# Following the ranks of a precessing level

An isolated level of angular momentum $J$ evolves without relaxation under $H=\omega J_z+\beta J_z^2$ ($\hbar=1$). Its multipoles $\rho_{kq}$ have rank $k$ and component $q$. At $t=0$, the only nonzero $q=1$ component is the alignment, $k=2$. The calculated band thicknesses show how the $q=1$ weight is shared among all ranks the level supports.

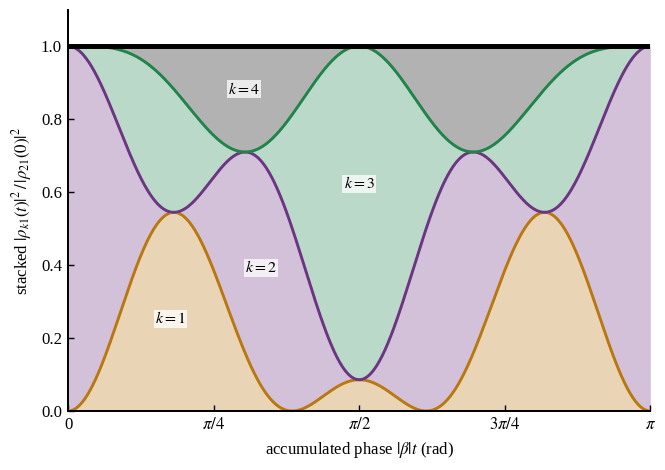

## Exercise

1. Determine $J$.
2. Find the first two instants at which the $q=1$ alignment vanishes. Compare the transverse $|\langle\mathbf J\rangle|$, proportional to $|\rho_{11}|$, at these instants.
3. Which ranks survive at the second instant? Explain using the phases of the coherences $\rho_{m+1,m}$.
4. Apart from Larmor precession, has the state returned at the right edge?

## Solution

**1.** The highest possible rank is $2J$. The uppermost band has $k=4$, so $J=2$.

**2.** The purple band has zero thickness where its two boundaries meet: first near $0.18\pi$, then at $\pi/2$. The orange heights there are about 0.54 and 0.09. Since these are squared amplitudes,

$$\frac{|\langle\mathbf J\rangle|_{\rm first}}{|\langle\mathbf J\rangle|_{\rm second}}\approx\sqrt{\frac{0.54}{0.09}}\approx2.4.$$

Equal loss of alignment does not mean equal orientation.

**3.** The grey band closes too, leaving only odd ranks, with the octupole ($k=3$) far ahead of orientation. The quadratic term gives $\rho_{m+1,m}$ the phase $e^{-i(2m+1)\beta t}$. At $|\beta|t=\pi/2$ this is $\mp i(-1)^m$ for $\beta\gtrless0$. Under $m\to-m-1$, the $q=1$ coherence pattern is antisymmetric for even $k$ and symmetric for odd $k$. The factor $(-1)^m$ changes sign under the same exchange, so it turns even ranks entirely into odd ones.

**4.** The weights have returned, but every $q=1$ coherence has acquired $e^{\mp i(2m+1)\pi}=-1$. Squared amplitudes hide this sign. For integer $m$, $e^{\mp i\pi m^2}=e^{-i\pi m}$: the quadratic evolution has become exactly a half-turn about the field. The $q=1$ alignment is restored in size and reversed in sign.